# Valley splitting of a hard-wall chain with two hoppings

## Problem

A chain has sites $j=1,\dots,N$, on-site energy zero, real nearest-neighbour hopping $v$ and next-nearest-neighbour hopping $u>0$, with $|v|<4u$. Hopping matrix elements enter the Hamiltonian with a plus sign, and the chain ends abruptly. Let $\phi_0\in(0,\pi)$ be defined by $\cos\phi_0=-v/(4u)$. Show that for fixed $u$, $v$ and $N\to\infty$ the two lowest levels are separated by

$$\Delta E=\frac{16\pi^2u}{(N+2)^3}\,\bigl|\sin\phi_0\,\sin\bigl((N+2)\phi_0\bigr)\bigr|+O(N^{-4}).$$

Evaluate the leading term for a model of a strained silicon well with 60 atomic layers, and find its change when $\phi_0$ shifts by 1 percent.

## Solution

Write $M=N+2$ and $c_0=\cos\phi_0$.

### 1. Dispersion and boundary conditions

The eigenvalue equation is

$$E\psi_j=v(\psi_{j+1}+\psi_{j-1})+u(\psi_{j+2}+\psi_{j-2}),\qquad j=1,\dots,N.$$

The missing sites are represented by

$$\psi_{-1}=\psi_0=0,\qquad \psi_{N+1}=\psi_{N+2}=0.$$

A plane wave $e^{i\phi j}$ satisfies the recurrence if

$$E=2v\cos\phi+2u\cos2\phi=E_{\min}+4u(\cos\phi-c_0)^2,\qquad E_{\min}=-2u-4uc_0^2.$$

The band minima are therefore at $\phi=\pm\phi_0$.

Every eigenvalue of the finite chain lies above $E_{\min}$. To see this, extend an eigenvector by zeros to the infinite chain. Its energy is the average of the band energy with weight $|\tilde\psi(\phi)|^2$, where $\tilde\psi$ is a nonzero trigonometric polynomial. Such a polynomial has finitely many zeros in one period, so the average exceeds the minimum. Hence we may write $E=E_{\min}+4u\delta^2$ with $\delta>0$.

### 2. Two wave numbers at each energy

For $0<\delta\le(1-|c_0|)/2$ both numbers $c_0\pm\delta$ lie in $(-1,1)$. Define $\phi_1>\phi_2$ in $(0,\pi)$ by

$$\cos\phi_1=c_0-\delta,\qquad\cos\phi_2=c_0+\delta,$$

and set $\Sigma=(\phi_1+\phi_2)/2$, $\Delta=(\phi_1-\phi_2)/2$. The sum and difference of the two cosines give

$$\cos\Sigma\cos\Delta=c_0,\qquad \sin\Sigma\sin\Delta=\delta.$$

Eliminating $\Sigma$ expresses the energy through $\Delta$:

$$E-E_{\min}=F(\Delta)=4u\left(\sin^2\Delta-c_0^2\tan^2\Delta\right).$$

As $\delta$ grows, $\phi_1$ rises and $\phi_2$ falls. Thus $\Delta$ grows with $\delta$, and a smaller $\Delta$ means a lower energy.

### 3. Quantisation condition

The recurrence has a four-dimensional solution space, because $u\ne0$. The four distinct exponentials $e^{\pm i\phi_1j}$ and $e^{\pm i\phi_2j}$ span it.

The chain is symmetric under $j\to N+1-j$, so eigenvectors can be chosen even or odd in $x=j-(N+1)/2$. The even ones have the form

$$\psi=A\cos(\phi_1x)+B\cos(\phi_2x).$$

By symmetry it suffices to impose zeros at the right end, $x=(M-1)/2$ and $x=(M+1)/2$. A nonzero pair $(A,B)$ exists if and only if

$$\cos\tfrac{\phi_1(M-1)}2\cos\tfrac{\phi_2(M+1)}2-\cos\tfrac{\phi_2(M-1)}2\cos\tfrac{\phi_1(M+1)}2=0.$$

With $\phi_1=\Sigma+\Delta$ and $\phi_2=\Sigma-\Delta$, the product formulas turn the left side into

$$\sin(M\Delta)\sin\Sigma+\sin(M\Sigma)\sin\Delta.$$

For odd states, sines replace the cosines, and the same steps give $\sin(M\Delta)\sin\Sigma-\sin(M\Sigma)\sin\Delta$. With $p=+1$ for even and $p=-1$ for odd states, both conditions read

$$\sin(M\Delta)=-p\,g\,\sin\Delta,\qquad g=\frac{\sin(M\Sigma)}{\sin\Sigma}.$$

### 4. Location of the lowest roots

Put $t=M\Delta$. In the energy range of step 2, $\Sigma$ stays away from $0$ and $\pi$, so $|g|\le G$ with $G$ independent of $M$. Since $\sin\Delta\le\Delta=t/M$, every root obeys

$$\frac{|\sin t|}{t}\le\frac GM.$$

- **Interval $0<t\le\pi/2$.** Here $\sin t/t\ge2/\pi$, so there is no root once $M>\pi G/2$.
- **Interval $\pi/2\le t\le3\pi/2$.** The bound forces $t=\pi+O(1/M)$. The function $\sin t+p\,g\sin(t/M)$ changes sign across this interval for large $M$. From $\cos\Sigma=c_0/\cos\Delta$ follows
$$\frac{d\Sigma}{d\Delta}=-\frac{c_0\sin\Delta}{\sin\Sigma\cos^2\Delta}=O(1/M),$$
so $d(M\Sigma)/dt=d\Sigma/d\Delta$ is also $O(1/M)$. The derivative of the function near $t=\pi$ is therefore $-1+O(1/M)$, and each parity has one root.

All other levels have $\Delta>3\pi/(2M)$ or lie above the energy range of step 2. Their distance from these two roots is at least of order $M^{-2}$. The two roots near $t=\pi$, one even and one odd, are thus the two lowest levels.

### 5. Splitting of the two roots

At these roots $\Delta=O(1/M)$, and $\cos\Sigma=c_0/\cos\Delta$ gives $\Sigma=\phi_0+O(M^{-2})$. Consequently $M\Sigma=M\phi_0+O(M^{-1})$ and

$$g=\frac{\sin(M\phi_0)}{\sin\phi_0}+O(M^{-1}).$$

Near $t=\pi$ we have $\sin t=-(t-\pi)+O(M^{-3})$. The quantisation condition becomes

$$t_p-\pi=p\,\frac{\pi}{M}\,\frac{\sin(M\phi_0)}{\sin\phi_0}+O(M^{-2}).$$

Subtracting the odd root from the even root and dividing by $M$ gives

$$\Delta_{\rm even}-\Delta_{\rm odd}=\frac{2\pi}{M^2}\,\frac{\sin(M\phi_0)}{\sin\phi_0}+O(M^{-3}).$$

For small $\Delta$, $F(\Delta)=4u\sin^2\phi_0\,\Delta^2+O(\Delta^4)$. At any point between the two roots, $\Delta=\pi/M+O(M^{-2})$, so

$$F'=\frac{8\pi u\sin^2\phi_0}{M}+O(M^{-2}).$$

The mean value theorem multiplies the last two results:

$$E_{\rm even}-E_{\rm odd}=\frac{16\pi^2u}{M^3}\sin\phi_0\sin(M\phi_0)+O(M^{-4}).$$

The absolute value is the required splitting. The sign of $\sin(M\phi_0)$ fixes the parity of the ground state whenever the leading term exceeds the remainder: odd for a positive sign, even for a negative one. $\blacksquare$

### 6. Numerical illustration

Model the strained silicon well by one site per atomic layer, so $N=$ 60 and $M=$ 62. The assumed parameters are $u=$ 0.6 eV and an unshifted minimum at $\phi_0/\pi=$ 0.425. These give $v=-4u\cos\phi_0=$ −0.560 eV. The shift of 1 percent is taken in both directions at fixed $u$, with $v$ following from $\cos\phi_0=-v/(4u)$.

The table compares the leading term with the gap between the two lowest eigenvalues of the full $N\times N$ matrix.

| Case | $\phi_0/\pi$ | Leading term (meV) | Matrix diagonalisation (meV) |
|---|---:|---:|---:|
| Unshifted | 0.42500 | 0.344 | 0.340 |
| Shifted up | 0.42925 | 0.363 | 0.365 |
| Shifted down | 0.42075 | 0.103 | 0.0957 |

The shift changes the phase $M\phi_0$ by 0.264 $\pi$ in magnitude. In this model the upward shift raises the splitting, while the downward shift divides the leading term by 3.33. The downward case has the smallest $|\sin(M\phi_0)|$ of the three and also the largest relative deviation of the leading term from the diagonalisation, 8.1 percent.

The splitting $\Delta E$ is plotted against $\phi_0/\pi$ for $N=$ 60 and $u=$ 0.6 eV, with $v$ following from $\phi_0$; the points mark the diagonalised gaps of the three cases in the table. The leading term and the diagonalisation trace nearly the same arch, with the downward-shifted case close to the zero at its left end and the other two cases on either side of its top.

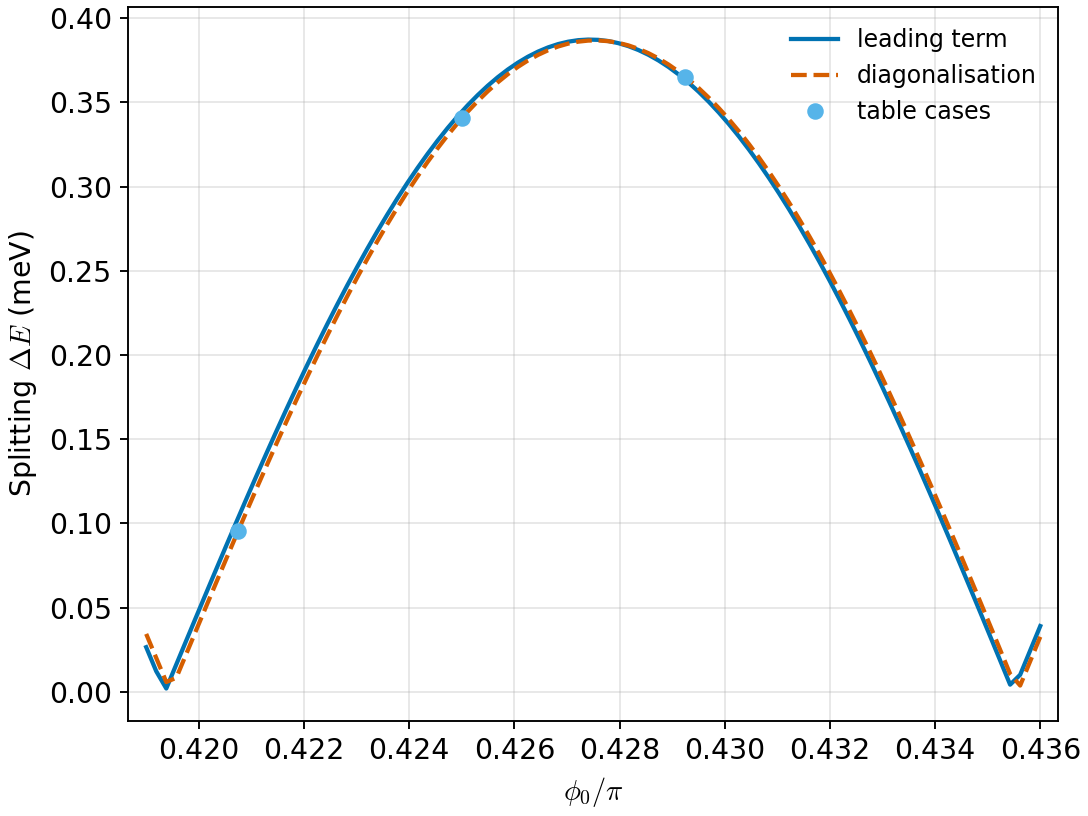

**Answer:** the leading-order splitting is 0.344 meV without the shift, 0.363 meV with $\phi_0$ shifted up and 0.103 meV with $\phi_0$ shifted down.